# Block diagonalisation to arbitrary order, with ABC trilayer graphene

## Problem

A Hermitian matrix $H=H_d+V_{od}$ of finite dimension acts on two sets of states, $P$ and $Q$. The part $H_d$ is block diagonal, and $V_{od}$ couples $P$ to $Q$.

(a) Find the conditions on an anti-Hermitian, block-off-diagonal $S$ for which $\tilde H=e^{-S}He^{S}$ is block diagonal, and express $\tilde H$ through $V_{od}$ and $S$.
(b) Turn the conditions into a recursion for all orders.
(c) Check the summed formulas on a two-level system.
(d) Obtain the low-energy block of a model of ABC trilayer graphene to fifth order, and evaluate it.

**Premises and conventions.** Write $H_d=H_0+V_d$, where $H_0$ is Hermitian and block diagonal, and no eigenvalue of $H_0$ in $P$ equals one in $Q$. The parts $V_d$ and $V_{od}$ count as first order: each carries a factor $\lambda$, set to 1 at the end. $S$ is a power series in $\lambda$ without a zeroth-order term. In (a) and (b), equalities between series hold order by order in $\lambda$. The commutator map is
$$\mathrm{ad}\,X=[X,S]=XS-SX .$$

## (a) Conditions and transformed Hamiltonian

**Step 1: exponential form.** Let $F(t)=e^{-tS}Xe^{tS}$. Then $F'(t)=-SF+FS=\mathrm{ad}\,F(t)$, so the $n$-th derivative at $t=0$ is $\mathrm{ad}^nX$. The Taylor series at $t=1$ gives
$$e^{-S}Xe^{S}=\sum_{n\ge0}\frac{1}{n!}\,\mathrm{ad}^nX=e^{\mathrm{ad}}X .$$
Each application of ad raises the order in $\lambda$ by at least one, so a finite number of terms contributes to each order.

**Step 2: separation by block type.** Since $S$ is block off-diagonal, ad turns a block-diagonal matrix into a block-off-diagonal one, and conversely. Even powers of ad preserve the type and odd powers change it. With $e^{\mathrm{ad}}=\cosh(\mathrm{ad})+\sinh(\mathrm{ad})$,
$$\tilde H_{od}=\sinh(\mathrm{ad})H_d+\cosh(\mathrm{ad})V_{od},\qquad
\tilde H_{d}=\cosh(\mathrm{ad})H_d+\sinh(\mathrm{ad})V_{od}.$$

**Step 3: the condition.** Require $\tilde H_{od}=0$. Because $\sinh x=(\sinh x/x)\,x$ and $\mathrm{ad}\,H_d=[H_d,S]$,
$$\frac{\sinh(\mathrm{ad})}{\mathrm{ad}}\,[H_d,S]=-\cosh(\mathrm{ad})V_{od}.$$
Here $\sinh(\mathrm{ad})/\mathrm{ad}$ denotes the power series $1+\mathrm{ad}^2/6+\dots$. Its constant term is 1, so it has a reciprocal power series. Power series in the single map ad commute. Hence
$$\boxed{[H_d,S]=-\,\mathrm{ad}\coth(\mathrm{ad})\,V_{od}}$$

**Step 4: the block-diagonal result.** The series $(\cosh x-1)/x$ has no negative powers, so
$$\tilde H=H_d+\frac{\cosh(\mathrm{ad})-1}{\mathrm{ad}}[H_d,S]+\sinh(\mathrm{ad})V_{od}.$$
Insert the condition. The function acting on $V_{od}$ becomes
$$\sinh x-(\cosh x-1)\frac{\cosh x}{\sinh x}
=\frac{\sinh^2x-\cosh^2x+\cosh x}{\sinh x}
=\frac{\cosh x-1}{\sinh x}=\tanh\frac x2 .$$
Therefore
$$\boxed{\tilde H=H_d+\tanh(\mathrm{ad}/2)\,V_{od}
=H_d+\tfrac12[V_{od},S]-\tfrac1{24}[[[V_{od},S],S],S]+\dots}$$

## (b) Bernoulli coefficients and recursion

**Step 5: coefficients.** Define the Bernoulli numbers by $t/(e^t-1)=\sum_n B_nt^n/n!$, with $B_1=-\tfrac12$. Then
$$x\coth x=x+\frac{2x}{e^{2x}-1}=x+\sum_{n\ge0}\frac{B_n(2x)^n}{n!}.$$
The term with $B_1$ cancels the first $x$. The left side is even, so the other odd terms vanish:
$$x\coth x=\sum_{k\ge0}a_{2k}x^{2k},\qquad a_{2k}=\frac{4^kB_{2k}}{(2k)!},$$
with $a_0=1$, $a_2=\tfrac13$, $a_4=-\tfrac1{45}$. From $\coth x=\tfrac12[\tanh(x/2)+\coth(x/2)]$ follows $\tanh(x/2)=2\coth x-\coth(x/2)$. Subtracting the two series gives
$$\tanh\frac x2=\sum_{k\ge1}b_{2k-1}x^{2k-1},\qquad b_{2k-1}=\frac{2(4^k-1)B_{2k}}{(2k)!},$$
with $b_1=\tfrac12$, $b_3=-\tfrac1{24}$, $b_5=\tfrac1{240}$.

**Step 6: recursion.** Put $S=S_1+S_2+\dots$, with $S_n$ of order $n$ and $S_0=0$. Abbreviate
$$C_m(r)=\sum_{j_1+\dots+j_m=r}[\dots[[V_{od},S_{j_1}],S_{j_2}],\dots,S_{j_m}],\qquad j_i\ge1 .$$
The factor $V_{od}$ supplies one order. Collecting order $n$ in the condition gives
$$[H_0,S_1]=-V_{od},$$
$$[H_0,S_n]=-[V_d,S_{n-1}]-\sum_{k\ge1}a_{2k}\,C_{2k}(n-1),\qquad n\ge2 .$$
The sum stops at $2k\le n-1$, and the right side contains $S_j$ with $j\le n-1$. It is therefore known when $S_n$ is sought.

Call the right side $R_n$. In eigenstates of $H_0$ within each block, for $m$ and $l$ in different blocks,
$$(S_n)_{ml}=\frac{(R_n)_{ml}}{E_m-E_l}.$$
The denominators are nonzero by premise, so the block-off-diagonal solution exists and is unique. The commutator of a Hermitian matrix with an anti-Hermitian one is Hermitian. Thus $R_n$ is Hermitian by induction, and division by the antisymmetric $E_m-E_l$ makes $S_n$ anti-Hermitian, as required.

The transformed Hamiltonian has $\tilde H^{(0)}=H_0$, $\tilde H^{(1)}=V_d$ and
$$\tilde H^{(n)}=\sum_{k\ge1}b_{2k-1}\,C_{2k-1}(n-1),\qquad n\ge2 .$$

## (c) Check of the summed formulas

**Step 7.** Take $H_d=a\sigma_z$, $V_{od}=b\sigma_x$ with $a,b>0$, and $S=i\theta\sigma_y$ with $|\theta|<\pi/4$. The Pauli algebra gives
$$[\sigma_x,S]=-2\theta\sigma_z,\qquad[\sigma_z,S]=2\theta\sigma_x,\qquad \mathrm{ad}^2\sigma_x=-4\theta^2\sigma_x .$$
The series of $x\coth x$ and $\tanh(x/2)$ converge for $|x|<\pi$, which covers $|2\theta|<\pi/2$. They sum to
$$\mathrm{ad}\coth(\mathrm{ad})V_{od}=2\theta\cot(2\theta)\,b\sigma_x,\qquad
\tanh(\mathrm{ad}/2)V_{od}=-b\tan\theta\,\sigma_z .$$
The condition reads $2a\theta=-2\theta b\cot2\theta$. For $\theta\neq0$ this means $\tan2\theta=-b/a$. Its solution with $|\tan\theta|<1$ is $\tan\theta=(a-\sqrt{a^2+b^2})/b$. Hence
$$\tilde H=(a-b\tan\theta)\sigma_z=\sqrt{a^2+b^2}\,\sigma_z ,$$
whose diagonal entries are the eigenvalues of $a\sigma_z+b\sigma_x$.

## (d) ABC trilayer graphene

**Step 8: model.** Each layer $i=1,2,3$ has sites $A_i,B_i$. At wave vector $(k_x,k_y)$, measured from one valley centre, the model has the intralayer elements
$$H_{A_iB_i}=\kappa=\hbar v(k_x-ik_y),\qquad q=|\kappa| ,$$
and the interlayer elements $H_{B_1A_2}=H_{B_2A_3}=\gamma_1>0$. Their conjugates complete $H$, and all other elements are set to zero.

Choose $P=\{A_1,B_3\}$ and $Q=\{B_1,A_2,B_2,A_3\}$. The coupling $\gamma_1$ forms $H_0$: it is zero in $P$ and a matrix $D$ in $Q$, with eigenvalues $\pm\gamma_1$. The two sets are thus separated. Let $W$ be the $PQ$ block of $V_{od}$ and $u$ the $QQ$ block of $V_d$; the $PP$ block of $V_d$ is zero. Put $G=D^{-1}=D/\gamma_1^2$.

The connections are:

- $W$ joins $A_1$ to $B_1$ and $B_3$ to $A_3$.
- $G$ joins $B_1$ to $A_2$ and $B_2$ to $A_3$.
- $u$ joins $A_2$ to $B_2$.

Following these paths gives
$$WGW^\dagger=0,\quad WW^\dagger=q^2,\quad G^2=\gamma_1^{-2},\quad Wu=0,\quad uW^\dagger=0,\quad WGuGu=0 .$$
Define also the Hermitian matrix $M=WGuGW^\dagger$. Its path $A_1B_1A_2B_2A_3B_3$ gives
$$M_{A_1B_3}=\frac{\kappa^3}{\gamma_1^2},\qquad M_{A_1A_1}=M_{B_3B_3}=0 .$$

**Step 9: block rules.** Let $s_n$ be the $PQ$ block of $S_n$; its $QP$ block is $-s_n^\dagger$. For a Hermitian off-diagonal matrix with $PQ$ block $X$, the commutator with $S_n$ has blocks
$$PP:\ -(Xs_n^\dagger+s_nX^\dagger),\qquad QQ:\ X^\dagger s_n+s_n^\dagger X .$$
For a block-diagonal $Y$, the $PQ$ block of $[Y,S_n]$ is $Y_Ps_n-s_nY_Q$. In particular $[H_0,S_n]$ has $PQ$ block $-s_nD$.

**Step 10: first and second order of $S$.** From $-s_1D=-W$ and $-s_2D=s_1u$,
$$s_1=WG,\qquad s_2=-WGuG .$$

**Step 11: third order of $S$.** The $PP$ block of $[V_{od},S_1]$ is $-2WGW^\dagger=0$, and its $QQ$ block is $W^\dagger WG+GW^\dagger W$. The $PQ$ block of $[[V_{od},S_1],S_1]$ is then
$$-WG(W^\dagger WG+GW^\dagger W)=-\frac{1}{\gamma_1^2}WW^\dagger W=-\frac{q^2}{\gamma_1^2}W .$$
Since $s_2u=-WGuGu=0$, the recursion gives $-s_3D=\dfrac{q^2}{3\gamma_1^2}W$, so
$$s_3=-\frac{q^2}{3\gamma_1^2}s_1 .$$

**Step 12: fourth order of $S$.** Two double commutators enter. The $PQ$ block of $[[V_{od},S_1],S_2]$ is
$$-s_2(W^\dagger WG+GW^\dagger W)=MWG+\frac1{\gamma_1^2}WGuW^\dagger W=MWG .$$
The blocks of $[V_{od},S_2]$ are $2M$ in $PP$ and $-(W^\dagger WGuG+GuGW^\dagger W)$ in $QQ$. The $PQ$ block of $[[V_{od},S_2],S_1]$ is therefore
$$2MWG+WG(W^\dagger WGuG+GuGW^\dagger W)=2MWG,$$
because $WGW^\dagger=0$ and $WG^2u=Wu/\gamma_1^2=0$. The sum is $3MWG$. With $a_2=\tfrac13$, $-s_4D=s_3u-MWG$, and so
$$s_4=-\frac{q^2}{3\gamma_1^2}s_2+\frac{1}{\gamma_1^2}MW .$$

**Step 13: low-energy block.** The orders of $\tilde H$ in $P$ are as follows.

- *Second:* $\tfrac12[V_{od},S_1]$ gives 0.
- *Third:* $\tfrac12[V_{od},S_2]$ gives $M$.
- *Fourth:* $\tfrac12[V_{od},S_3]$ is proportional to $WGW^\dagger=0$. The $PQ$ block of $[[V_{od},S_1],S_1]$ is proportional to $W$, so the triple commutator with $S_1$ vanishes for the same reason.
- *Fifth:* $s_4W^\dagger=\left(\tfrac13+1\right)\dfrac{q^2}{\gamma_1^2}M$, so $\tfrac12[V_{od},S_4]$ gives $-\tfrac43\dfrac{q^2}{\gamma_1^2}M$. The triple commutators ending in $S_1$ have the double-commutator block $3MWG$ and give $-6\dfrac{q^2}{\gamma_1^2}M$. The one ending in $S_2$ gives $-2\dfrac{q^2}{\gamma_1^2}M$. Multiplication of their sum by $-\tfrac1{24}$ gives $+\tfrac13\dfrac{q^2}{\gamma_1^2}M$.

The fifth order is thus $-\dfrac{q^2}{\gamma_1^2}M$. In the basis $(A_1,B_3)$, through fifth order,
$$\boxed{\tilde H_P=\left(1-\frac{q^2}{\gamma_1^2}\right)\frac{1}{\gamma_1^2}
\begin{pmatrix}0&\kappa^3\\(\kappa^*)^3&0\end{pmatrix}}$$
For $q<\gamma_1$ its positive eigenvalue is
$$E=\frac{q^3}{\gamma_1^2}\left(1-\frac{q^2}{\gamma_1^2}\right).$$

**Step 14: numerical illustration.** Assume the model parameters $v=$ 10⁶ m/s and $\gamma_1=$ 0.4 eV, and take $k_x=$ 0.1 nm$^{-1}$, $k_y=0$. Then $q=\hbar vk_x=$ 65.8 meV and $q/\gamma_1=$ 0.165.

| Calculation | Smallest positive energy (meV) |
|---|---|
| Third order, $q^3/\gamma_1^2$ | 1.7823 |
| Through fifth order | 1.7340 |
| Numerical diagonalisation of the six-band matrix | 1.7341 |

Relative to the six-band value, the third-order energy deviates by 0.028 and the fifth-order energy by 5.7 × 10⁻⁵. For these assumed parameters the fifth-order term brings the two-band energy closer to the six-band energy.

The smallest positive energy is plotted against $k_x$ for $k_y=0$, with $v=$ 10⁶ m/s and $\gamma_1=$ 0.4 eV held fixed. The third-order curve rises well above the six-band result as $k_x$ grows, whereas the fifth-order curve follows it further and then falls visibly below it.

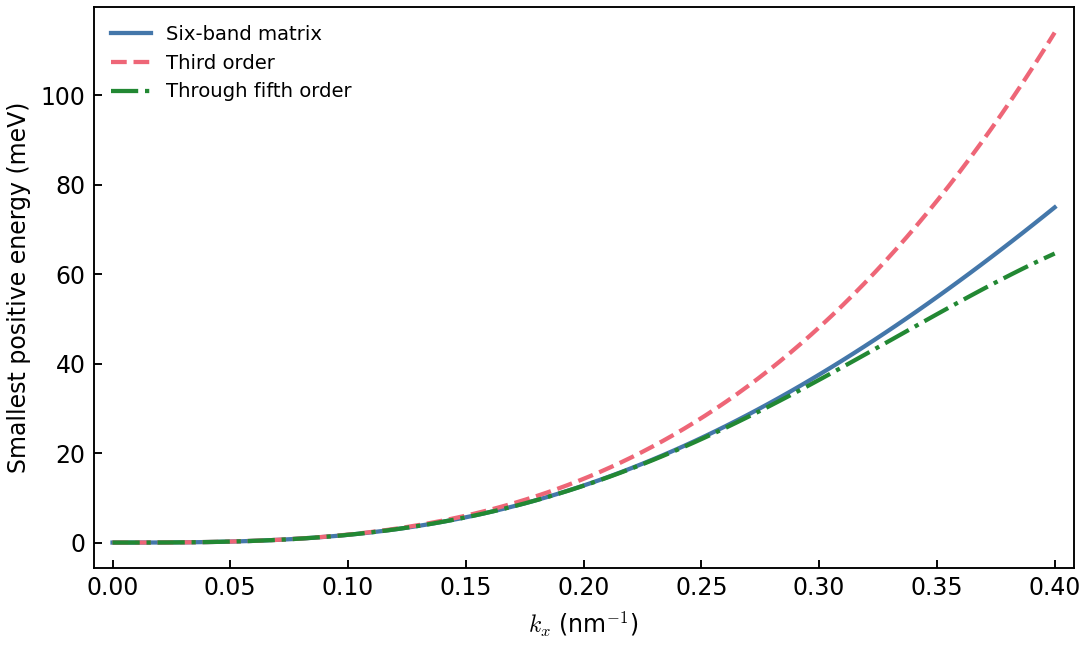

